## Error propagation through a sorting program

### Problem

A processor runs a sorting program continuously. The program is modelled as $K=3$ blocks: block 1 selects a subrange and a pivot, block 2 compares keys, and block 3 moves keys. All data below are assumed parameters of this model program, and the results belong to the model.

The register file has $B$ = 1024 bits, each upset at a rate $\lambda$ = 3 × 10⁻¹⁶ s⁻¹. The premises are:

1. Upsets form a Poisson process, uniform over the bits and independent of the program's progress. Block $i$ runs for a fraction $f_i$ of the time and then holds $L_i$ live bits. An upset of a live bit starts an error in the running block. An upset of any other bit has no effect.
2. An error occupies one block at a time. In one step it passes from block $i$ to block $j$ with probability $Q_{ij}$, corrupts the output directly with probability $r_i$, or is masked with probability $m_i$. Corruption and masking are final and are called exits.
3. These probabilities depend on the block now occupied, and not on the earlier path or the number of steps taken. Different errors evolve independently.

The blocks have the following assumed step probabilities, time fractions and numbers of live bits.

| Block $i$ (assumed values) | $Q_{i1}$ | $Q_{i2}$ | $Q_{i3}$ | $r_i$ | $m_i$ | $f_i$ | $L_i$ |
|---|---|---|---|---|---|---|---|
| 1, select | 0 | 0.60 | 0.10 | 0.05 | 0.25 | 0.1 | 128 |
| 2, compare | 0.10 | 0.30 | 0.30 | 0 | 0.30 | 0.6 | 192 |
| 3, move | 0.10 | 0.40 | 0 | 0.30 | 0.20 | 0.3 | 256 |

(a) Derive the probability $b_i$ that an error in block $i$ eventually corrupts the output, and the condition under which the formula holds.

(b) Evaluate $b_i$ for the three blocks.

(c) Find the probability that an upset corrupts the output, and the rate of such upsets. Give the rate also in FIT, where 1 FIT is one failure in $10^9$ hours.

(d) A check can be added to one block. Each time an error occupies that block, including the occupation in which it starts, the check detects it before its next step with an assumed probability $c$ = 0.9, independently of earlier attempts. A detected error is repaired. Which block should carry the check?

### Solution

**Conventions.** The first index of $Q$ is the block that the error leaves, and the second is the block that it enters. Vectors are columns, $\mathbf 1$ is the vector of ones, $I$ is the identity matrix, and inequalities between vectors hold component by component. Probabilities and expected counts are dimensionless. The alternatives in premise 2 are exclusive and exhaustive, so

$$
Q\mathbf 1+\mathbf r+\mathbf m=\mathbf 1. \tag{1}
$$

**(a) The absorbing chain.** By premise 3 the error follows a Markov chain whose two exits are absorbing states. The probability of a path is the product of its step probabilities. Summing over intermediate blocks shows that $(Q^n)_{ij}$ is the probability that an error starting in block $i$ occupies block $j$ after $n$ steps. Hence $(Q^n\mathbf 1)_i$ is the probability that it has not yet exited, and $(Q^n\mathbf r)_i$ is the probability that it corrupts the output at step $n+1$. Corruptions at different steps are exclusive events, so their probabilities add:

$$
\mathbf b=\sum_{n=0}^{\infty}Q^n\,\mathbf r. \tag{2}
$$

Suppose that from every block some exit can be reached along a path of positive probability. The shortest such path visits no block twice, so it takes at most $K$ steps. There is therefore an $\varepsilon>0$ such that an error exits within $K$ steps with probability at least $\varepsilon$, wherever it starts. Applying this bound $\ell$ times gives

$$
Q^{\ell K}\mathbf 1\le(1-\varepsilon)^{\ell}\,\mathbf 1 .
$$

The entries of $Q^n$ are nonnegative and $Q^n\mathbf 1$ does not increase with $n$. Thus $Q^n\to0$, and the series $\sum_n Q^n$ converges, with row sums at most $K/\varepsilon$. Taking $n\to\infty$ in the telescoping identity

$$
(I-Q)(I+Q+\dots+Q^{n-1})=I-Q^n
$$

shows that $I-Q$ is invertible and that the series is its inverse. Equation (2) becomes

$$
\boxed{\;\mathbf b=N\mathbf r,\qquad N=(I-Q)^{-1}=\sum_{n=0}^{\infty}Q^n\;} \tag{3}
$$

The entry $N_{ij}$ sums the probabilities of occupying block $j$ over all steps. It is therefore the expected number of occupations of $j$ by an error starting in $i$, with the start counted. Equivalently, $\mathbf b$ is the unique solution of

$$
\mathbf b=\mathbf r+Q\mathbf b, \tag{4}
$$

which states that an error either corrupts the output at once or moves to a block $j$, from which it corrupts the output with probability $b_j$.

The same argument gives the eventual masking probabilities $\mathbf a=N\mathbf m$. By Eq. (1),

$$
\mathbf a+\mathbf b=N(I-Q)\mathbf 1=\mathbf 1,
$$

so every error is finally output or masked with probability 1.

Conversely, suppose that no exit can be reached from some block. That block and those reachable from it form a set which an error cannot leave. The submatrix of $Q$ on this set has unit row sums and hence the eigenvalue 1. With this set listed first, the upper right submatrix of $Q$ vanishes, so $Q$ also has the eigenvalue 1 and $I-Q$ is singular. Under premises 2 and 3, Eq. (3) thus holds if and only if every error is finally output or masked with probability 1.

**(b) The three blocks.** Every $m_i$ in the table is positive, so an exit can be reached from every block in one step and Eq. (3) applies. The matrix to invert is

$$
I-Q=\begin{pmatrix}
1 & -0.60 & -0.10\\
-0.10 & 0.70 & -0.30\\
-0.10 & -0.40 & 1
\end{pmatrix}.
$$

Expansion along the first row gives the determinant

$$
\Delta=1-Q_{22}-Q_{23}Q_{32}-Q_{12}(Q_{21}+Q_{23}Q_{31})-Q_{13}\left[Q_{21}Q_{32}+(1-Q_{22})Q_{31}\right]=0.491.
$$

The inverse is the transposed matrix of cofactors divided by $\Delta$:

$$
N=\frac{1}{\Delta}\begin{pmatrix}
0.58 & 0.64 & 0.25\\
0.13 & 0.99 & 0.31\\
0.11 & 0.46 & 0.64
\end{pmatrix}.
$$

Since $r_2=0$, Eq. (3) reduces to $b_i=N_{i1}r_1+N_{i3}r_3$, and

$$
b_1=0.212,\qquad b_2=0.203,\qquad b_3=0.402.
$$

An error in the compare block cannot corrupt the output directly, yet it does so through the other blocks with probability 0.203.

**(c) Probability per upset and failure rate.** By premise 1 an upset falls in the running time of block $i$ with probability $f_i$, and then strikes a live bit with probability $L_i/B$. It starts an error in block $i$ with probability $w_i=f_iL_i/B$:

$$
w_1=0.0125,\qquad w_2=0.1125,\qquad w_3=0.0750.
$$

The remaining fraction, 0.800, of the upsets strikes bits that are not live. The corruption probability per upset is

$$
P=\mathbf w^{\mathsf T}\mathbf b=\mathbf w^{\mathsf T}N\mathbf r=0.0556. \tag{5}
$$

Corruption at the first step contributes $\mathbf w^{\mathsf T}\mathbf r=0.0231$. Errors that take at least one step within the program before they exit supply the other 58 %, which is more than half of $P$.

Upsets arrive at the rate $\lambda B$ = 3.07 × 10⁻¹³ s⁻¹, and on average a fraction $P$ of them corrupts the output. The rate of corrupting upsets is therefore

$$
\Gamma=\lambda BP=\lambda\sum_i f_iL_i\,b_i .
$$

Its value is $\Gamma$ = 1.71 × 10⁻¹⁴ s⁻¹, or 0.0615 FIT.

**(d) Placing the check.** A check in block $k$ multiplies $r_k$ and row $k$ of $Q$ by $1-c$ and adds detection as a third exit. An exit can still be reached from every block, so the new corruption probabilities $\mathbf b'$ are the unique solution of Eq. (4) with the modified data.

Let $y=r_k+(Q\mathbf b')_k$ be the corruption probability of an error in block $k$ that has just escaped the check, so that $b'_k=(1-c)y$. With $\mathbf e_k$ the $k$th unit vector, the modified equation reads

$$
\mathbf b'=\mathbf r+Q\mathbf b'-cy\,\mathbf e_k ,
\qquad\text{hence}\qquad
\mathbf b'=\mathbf b-cy\,N\mathbf e_k .
$$

Component $k$ of the second form is $(1-c)y=b_k-cyN_{kk}$, which gives

$$
y=\frac{b_k}{1+c\,(N_{kk}-1)} .
$$

Define $v_k=\sum_i w_iN_{ik}$, the expected number of occupations of block $k$ per upset in the unchecked program. The corruption probability per upset with the check in block $k$ is

$$
P'_k=\mathbf w^{\mathsf T}\mathbf b'=P-\frac{c\,v_k\,b_k}{1+c\,(N_{kk}-1)}, \tag{6}
$$

and the corresponding rate is $\Gamma'_k=\lambda BP'_k$. The matrix $N$ of part (b) thus serves for all three placements:

| Checked block $k$ | $v_k$ | $N_{kk}$ | $P'_k$ | Reduction of $P$ (%) | $\Gamma'_k$ (FIT) |
|---|---|---|---|---|---|
| 1, select | 0.0614 | 1.18 | 0.0456 | 18.1 | 0.0504 |
| 2, compare | 0.313 | 2.02 | 0.0258 | 53.7 | 0.0285 |
| 3, move | 0.175 | 1.30 | 0.00581 | 89.6 | 0.00642 |

The compare block is occupied most often, and a check there removes more than half of the corruptions although $r_2=0$. The move block has the larger $b_k$ and the smaller $N_{kk}$ of the two, and in Eq. (6) these outweigh its smaller $v_k$. The check belongs in block 3, where it lowers the model's failure rate from 0.0615 FIT to 0.00642 FIT, a factor of 9.58.

The failure rate $\Gamma'_k$ from Eq. (6) is plotted against the detection probability $c$ for the three placements, with all other parameters at their assumed values. For a weak check, blocks 2 and 3 do almost equally well, since the initial slopes are proportional to $v_kb_k$, which is 0.0635 and 0.0705 respectively. As $c$ grows, the curve for block 2 flattens more because of its larger $N_{kk}$, and block 3 gives the lowest rate for every $c>0$.

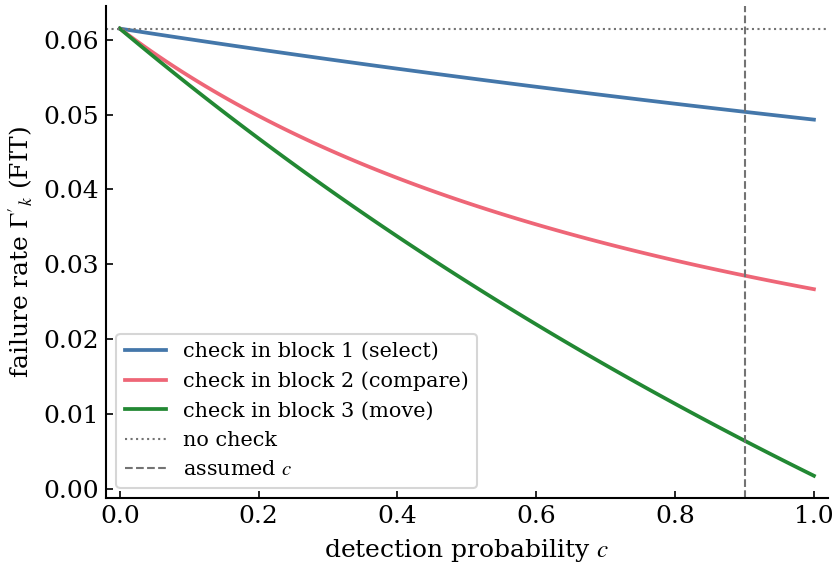

